# Plasma density from resonance and collision frequency from beam-driven wave growth

A cold electron beam in a collisional plasma makes Langmuir waves grow at a rate that depends on the collision frequency of the plasma electrons. This page inverts that dependence to find the collision frequency $\nu$ from growth rates; the plasma density $n$ comes from the resonance with the beam off.

## The problem

A beam accelerated through 2000 V crosses an argon plasma at a gas pressure of 10 Pa. The full beam density is 10¹¹ m⁻³, and an attenuator lowers it without changing the beam velocity. A wave of fixed real wavenumber $k$ is seeded, and its amplitude is followed in time while it grows exponentially.

All readings below were made up for this exercise and rounded as data are.

- With the beam off, the plasma resonates at $f_p$ = 2.839 × 10⁹ Hz, with a standard error of 5 × 10⁵ Hz.
- The wavenumber is set to $k=2\pi f_p/v_b$, with $v_b$ calculated from the accelerating voltage. The voltage has a standard error of 1 V.
- The amplitude growth rates $\gamma$ are as follows.

| Run | Beam density $n_b$ (m⁻³) | Growth rate $\gamma$ (s⁻¹) |
|---|---|---|
| 1 | 10⁸ | 3.38 × 10⁶ |
| 2 | 2 × 10⁸ | 4.66 × 10⁶ |
| 3 | 4 × 10⁸ | 6.75 × 10⁶ |
| 4, full beam | 10¹¹ | 9.0 × 10⁷ |

Each growth rate has an independent relative standard error of 2 percent. The beam density scale has a relative standard error of 2 percent, common to all runs.

**Find $n$ from the beam-off resonance and $\nu$ from runs 1 to 3, with their standard errors, then predict run 4.**

## Model and conventions

Fields vary as $\exp[i(kz-\omega t)]$, so $\gamma=\operatorname{Im}\omega>0$ means growth in time. Frequencies $\omega$, growth rates and $\nu$ are in s⁻¹; $f_p$ counts cycles. The premises are:

- one-dimensional electrostatic waves in a uniform, unmagnetised plasma with immobile ions;
- cold electrons in both populations, with Newtonian dynamics for the plasma electrons and relativistic dynamics for the beam;
- a constant momentum-loss rate $\nu$ for the plasma electrons, and no collisions for the beam;
- amplitudes small enough for linear equations.

Let $v$ and $\tilde n$ be the velocity and density perturbations of the plasma electrons. Their momentum and continuity equations are

$$m_e(-i\omega+\nu)v=-eE,\qquad -i\omega\tilde n+ikn v=0.$$

For the beam, let $V$ be the accelerating voltage and $\Gamma=1+eV/(m_ec^2)$ the Lorentz factor. A small change $dv$ of the velocity along the beam changes the momentum by $\Gamma^3m_e\,dv$. The beam therefore obeys the same equations with $\omega\to\omega-kv_b$, $\nu\to0$, $n\to n_b$ and $m_e\to\Gamma^3m_e$. Putting both density perturbations into Poisson's equation, $ik\varepsilon_0E=-e(\tilde n+\tilde n_b)$, gives

$$1=\frac{\omega_p^2}{\omega(\omega+i\nu)}+\frac{\omega_b^2}{(\omega-kv_b)^2},\tag{1}$$

where $\omega_p^2=ne^2/(\varepsilon_0m_e)$ and $\omega_b^2=n_be^2/(\varepsilon_0\Gamma^3m_e)$.

Define the detuning $\Delta=kv_b-\omega_p$ and the shift $\delta=\omega-kv_b$. Then $\omega=\omega_p+\Delta+\delta$. To first order in $\Delta/\omega_p$, $\delta/\omega_p$ and $\nu/\omega_p$,

$$1-\frac{\omega_p^2}{\omega(\omega+i\nu)}=\frac{2(\Delta+\delta)+i\nu}{\omega_p},$$

and equation (1) becomes a cubic:

$$[2(\Delta+\delta)+i\nu]\,\delta^2=\omega_p\omega_b^2.\tag{2}$$

## The growth law for a weak beam

At synchronism, $\Delta=0$. If also $|\delta|\ll\nu$, the bracket in (2) reduces to $i\nu$, and

$$\delta^2=-i\,\frac{\omega_p\omega_b^2}{\nu}.$$

One root decays and the other grows. The growing one is $\delta_0=G(-1+i)$, with

$$\boxed{\,G=\omega_b\sqrt{\frac{\omega_p}{2\nu}}\,}\tag{3}$$

So $\gamma=G\propto n_b^{1/2}$ when $G\ll\nu\ll\omega_p$. For $\nu=0$, equation (2) instead reads $2\delta^3=\omega_p\omega_b^2$, and its growing root gives

$$\gamma=\frac{\sqrt3}{2}\left(\frac{\omega_p\omega_b^2}{2}\right)^{1/3}\propto n_b^{1/3}.$$

The exponent of the beam density therefore tells the two limits apart.

### First corrections

We want to know what (3) leaves out before we use it on data. Two small ratios enter.

**Finite $G/\nu$.** Write $\delta=\delta_0u$ and $s=2i\delta_0/\nu$. At synchronism, (2) becomes $u^2(1-su)=1$. Matching powers of $s$ gives

$$u=1+\frac{s}{2}+\frac{5s^2}{8}+\dots$$

With $\delta_0=G(-1+i)$, the term in $s$ adds the real quantity $2G^2/\nu$ to $\delta$. It shifts the frequency and leaves the growth rate alone. The term in $s^2$ adds $-5G^3/\nu^2$ to the growth rate.

**Finite $\nu/\omega_p$.** At $\omega=\omega_p$ the left side of the expansion above is, without approximation,

$$1-\frac{\omega_p}{\omega_p+i\nu}=\frac{i\nu/\omega_p}{1+i\nu/\omega_p}.$$

This multiplies $\delta_0$ by $\sqrt{1+i\nu/\omega_p}\approx1+i\nu/(2\omega_p)$, which changes the growth rate by the factor $1-\nu/(2\omega_p)$.

Together, with cross terms and higher powers dropped,

$$\gamma\approx G\left(1-\frac{\nu}{2\omega_p}-\frac{5G^2}{\nu^2}\right).\tag{4}$$

## Solution

### Step 1: plasma density

With the beam off, (1) gives $\omega(\omega+i\nu)=\omega_p^2$. The real part of the frequency is $\sqrt{\omega_p^2-\nu^2/4}$, which we first set equal to $\omega_p$ and check once $\nu$ is known. Then $\omega_p=2\pi f_p$ = 1.784 × 10¹⁰ s⁻¹, and

$$n=\frac{\varepsilon_0m_e(2\pi f_p)^2}{e^2}.$$

The result is $n$ = 9.998 × 10¹⁶ m⁻³. The beam has $\Gamma$ = 1.0039. Its velocity $v_b=c\sqrt{1-1/\Gamma^2}$ is 2.645 × 10⁷ m/s, so the seeded wavelength $v_b/f_p$ is 9.32 mm.

### Step 2: which density law?

Runs 1 to 3 are equally spaced in $\ln n_b$, so the least-squares slope of $\ln\gamma$ depends on the end points:

$$p=\frac{\ln(\gamma_3/\gamma_1)}{\ln(n_{b3}/n_{b1})},\qquad \sigma_p=\frac{\sqrt2\,\sigma_\gamma}{\ln(n_{b3}/n_{b1})}.$$

Here $\sigma_\gamma$ is the relative error of one growth rate. The common error of the density scale cancels in the ratio. The readings give $p$ = 0.499 with a standard error of 0.020. The value 1/2 lies within one standard error, while 1/3 is 8.1 standard errors away. We may therefore try (3).

### Step 3: collision frequency

Solving (3) for $\nu$ gives one estimate per run:

$$\nu_j=\frac{\omega_p\omega_{bj}^2}{2\gamma_j^2}=\frac{e^2n_{bj}\,\omega_p}{2\varepsilon_0\Gamma^3m_e\gamma_j^2}.\tag{5}$$

| Run | $\nu_j$ (s⁻¹) |
|---|---|
| 1 | 2.46 × 10⁸ |
| 2 | 2.58 × 10⁸ |
| 3 | 2.46 × 10⁸ |

The relative errors of the $\gamma_j$ are equal and independent, so a least-squares fit of $\ln\gamma$ with the slope fixed at 1/2 averages the $\ln\nu_j$. This gives the geometric mean $\nu_{\rm raw}=(\nu_1\nu_2\nu_3)^{1/3}$ = 2.50 × 10⁸ s⁻¹.

Equation (4) says that the measured $\gamma$ is slightly below $G$, so (5) comes out high. To first order in the corrections,

$$\ln\nu=\ln\nu_{\rm raw}-\frac{\nu_{\rm raw}}{\omega_p}-\frac{10}{3\nu_{\rm raw}^2}\sum_{j=1}^{3}\gamma_j^2.\tag{6}$$

The correction lowers $\nu$ by 1.8 percent, to

**$\nu$ = 2.46 × 10⁸ s⁻¹.**

### Step 4: check the premises

- For run 3, the fastest of the three, $\gamma/\nu$ = 0.027. The other ratio is $\nu/\omega_p$ = 0.014.
- Iterating the full relation (1) for run 3 with the inferred parameters gives a growth rate that differs from (4) by 0.096 percent.
- The collisional shift of the resonance, $\nu^2/(8\omega_p^2)$ in relative terms, is 2.4 × 10⁻⁵. The relative reading error of $f_p$ is 1.8 × 10⁻⁴, which is larger.
- Setting $k$ with the Newtonian velocity $\sqrt{2eV/m_e}$ would give $\Delta/\nu$ = −0.21, so synchronism requires the relativistic $v_b$.

## How data errors carry through

### Detuning matters most

Equation (5) contains the voltage through $\Gamma$ alone, but the voltage error also affects $\nu$ in a second way: it spoils the synchronism. For a weak beam with detuning, (2) becomes $(2\Delta+i\nu)\delta^2=\omega_p\omega_b^2$. Write

$$2\Delta+i\nu=\frac{\nu}{\sin\theta}e^{i\theta},\qquad \cot\theta=\frac{2\Delta}{\nu},\qquad 0<\theta<\pi.$$

The growing root then has

$$\gamma=\omega_b\sqrt{\frac{\omega_p}{\nu}}\,\sqrt{\sin\theta}\,\sin\frac{\theta}{2}.\tag{7}$$

Differentiating the logarithm,

$$\frac{d\ln\gamma}{d\theta}=\frac12\left(\cot\theta+\cot\frac{\theta}{2}\right).$$

At synchronism $\theta=\pi/2$, where this derivative is 1/2 and $d\theta=-2\,d\Delta/\nu$. Hence

$$d\ln\gamma=-\frac{d\Delta}{\nu}.\tag{8}$$

The slope is not zero, so a small detuning changes the growth rate at first order.

> **Trap: do not use the peak growth rate in (5).** The derivative above vanishes at $\theta=2\pi/3$, that is at $\Delta=-\nu/(2\sqrt3)$. There $\gamma$ exceeds its synchronous value by the factor $\sqrt2\,(\sqrt3/2)^{3/2}$ = 1.14. Putting the peak value into (5) multiplies the inferred $\nu$ by $4/(3\sqrt3)$ = 0.770.

### The error budget

Let $\epsilon_f$, $\epsilon_n$ and $\epsilon_j$ be the relative errors (reading minus true value) of $f_p$, of the beam density scale and of $\gamma_j$. Let $\epsilon_V$ be the relative amount by which the true voltage exceeds its reading. Differentiating $v_b=c\sqrt{1-1/\Gamma^2}$ shows that the true velocity exceeds the calculated one by the fraction $\epsilon_V/[\Gamma(\Gamma+1)]$. The wavenumber was set from the readings, so

$$kv_b=\omega_p(1+\epsilon_f)\left(1+\frac{\epsilon_V}{\Gamma(\Gamma+1)}\right),\qquad \Delta=\omega_p\left(\epsilon_f+\frac{\epsilon_V}{\Gamma(\Gamma+1)}\right)$$

to first order. By (8), the detuning lowers every growth rate by the fraction $\Delta/\nu$. Since (5) contains $\gamma^{-2}$, it raises $\ln\nu$ by $2\Delta/\nu$. Adding the direct errors in (5), including that of $\Gamma^{-3}$, with the small corrections in (6) held fixed,

$$\epsilon_\nu=\epsilon_n-\frac23\sum_{j=1}^3\epsilon_j+\left(1+\frac{2\omega_p}{\nu}\right)\epsilon_f+C_V\,\epsilon_V,\qquad C_V=\frac{2\omega_p}{\Gamma(\Gamma+1)\,\nu}+\frac{3(\Gamma-1)}{\Gamma}.\tag{9}$$

With independent errors the variances add:

$$\sigma_\nu^2=\sigma_n^2+\frac43\sigma_\gamma^2+\left(1+\frac{2\omega_p}{\nu}\right)^2\sigma_f^2+C_V^2\,\sigma_V^2.\tag{10}$$

All $\sigma$ here are relative standard errors.

| Source | Its own error (percent) | Share in $\nu$ (percent) |
|---|---|---|
| Beam density scale | 2 | 2.0 |
| Growth rates, three runs | 2 | 2.3 |
| Resonance frequency | 0.018 | 2.6 |
| Accelerating voltage | 0.050 | 3.6 |
| Total, added in squares | | 5.4 |

The voltage has the largest share: its error of 0.050 percent is multiplied by $C_V$ = 72.2. More runs at the same settings would reduce the growth-rate share and leave the other three as they are.

The density $n\propto f_p^2$ has the relative error $2\epsilon_f$, with a standard error of 0.035 percent. Because $\epsilon_f$ also appears in (9), the errors of $n$ and $\nu$ are correlated. Their correlation coefficient is

$$\rho=\frac{(1+2\omega_p/\nu)\,\sigma_f}{\sigma_\nu},$$

which is 0.48 here.

## Predicting the full-beam run

At full density, (3) would give $G/\nu$ = 0.44, which does not meet its condition $G\ll\nu$. We return to the cubic (2) at synchronism and insert $\delta=\gamma(-r+i)$. The imaginary and real parts give

$$\nu=2\gamma\,\frac{3r^2-1}{1-r^2},\qquad \omega_p\omega_b^2=2\gamma^3\,\frac{r(1+r^2)^2}{1-r^2}.\tag{11}$$

For $\gamma>0$ and $\nu>0$ these require $1/\sqrt3<r<1$. Eliminating $\gamma$ leaves one equation for $r$:

$$\frac{\omega_p\omega_b^2}{\nu^3}=\frac{r(1-r^4)^2}{4(3r^2-1)^3}.\tag{12}$$

On this interval the numerator falls, since its derivative is $(1-r^4)(1-9r^4)$, and the denominator rises. The right side thus falls steadily from infinity to zero, and there is one growing root. The ends of the interval are the two limits: $r\to1$ is the weak beam, and $r\to1/\sqrt3$ is the collisionless case.

With the inferred $n$ and $\nu$, (12) gives $r$ = 0.736, and the first relation in (11) gives the growth rate.

| Description of run 4 | $\gamma$ (s⁻¹) |
|---|---|
| Cubic (2), fitted $\nu$ | 9.03 × 10⁷ |
| Weak-beam law (3), fitted $\nu$ | 1.07 × 10⁸ |
| Collisionless law | 1.22 × 10⁸ |
| Reading | 9.0 × 10⁷ |

The cubic agrees with the reading within the reading's standard error. Both limiting laws miss it by more than five standard errors. Run 4 was not used in the fit, so it tests the inferred parameters, and it shows why the beam had to be attenuated before (5) could be applied.

The beam density $n_b$ is varied in the plot of the growth rate at synchronism, with the accelerating voltage held at 2000 V, the plasma density at $n$ = 9.998 × 10¹⁶ m⁻³ and the collision frequency at the fitted $\nu$ = 2.46 × 10⁸ s⁻¹. The cubic follows the weak-beam law through runs 1 to 3, then bends away from it and approaches the collisionless law at high beam density. Run 4 lies in the transition between them, where the cubic is visibly below both limiting laws.

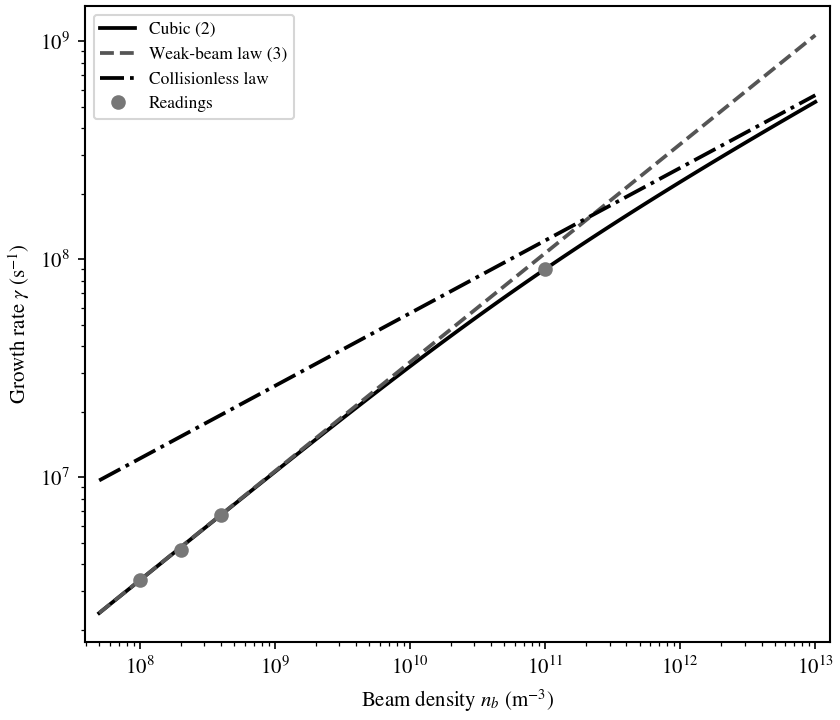

## Answer

- Plasma density: $n$ = 9.998 × 10¹⁶ m⁻³, with a standard error of 3.5 × 10¹³ m⁻³.
- Collision frequency: $\nu$ = 2.46 × 10⁸ s⁻¹, with a standard error of 1.3 × 10⁷ s⁻¹.

Dividing $\nu$ by the gas density $p/(k_BT_g)$ expresses it as a rate coefficient for these conditions. With an assumed gas temperature of 300 K, the momentum-loss rate coefficient of this model is $\nu k_BT_g/p$ = 1.02 × 10⁻¹³ m³/s. At fixed $p$ and $T_g$ it has the same relative error as $\nu$.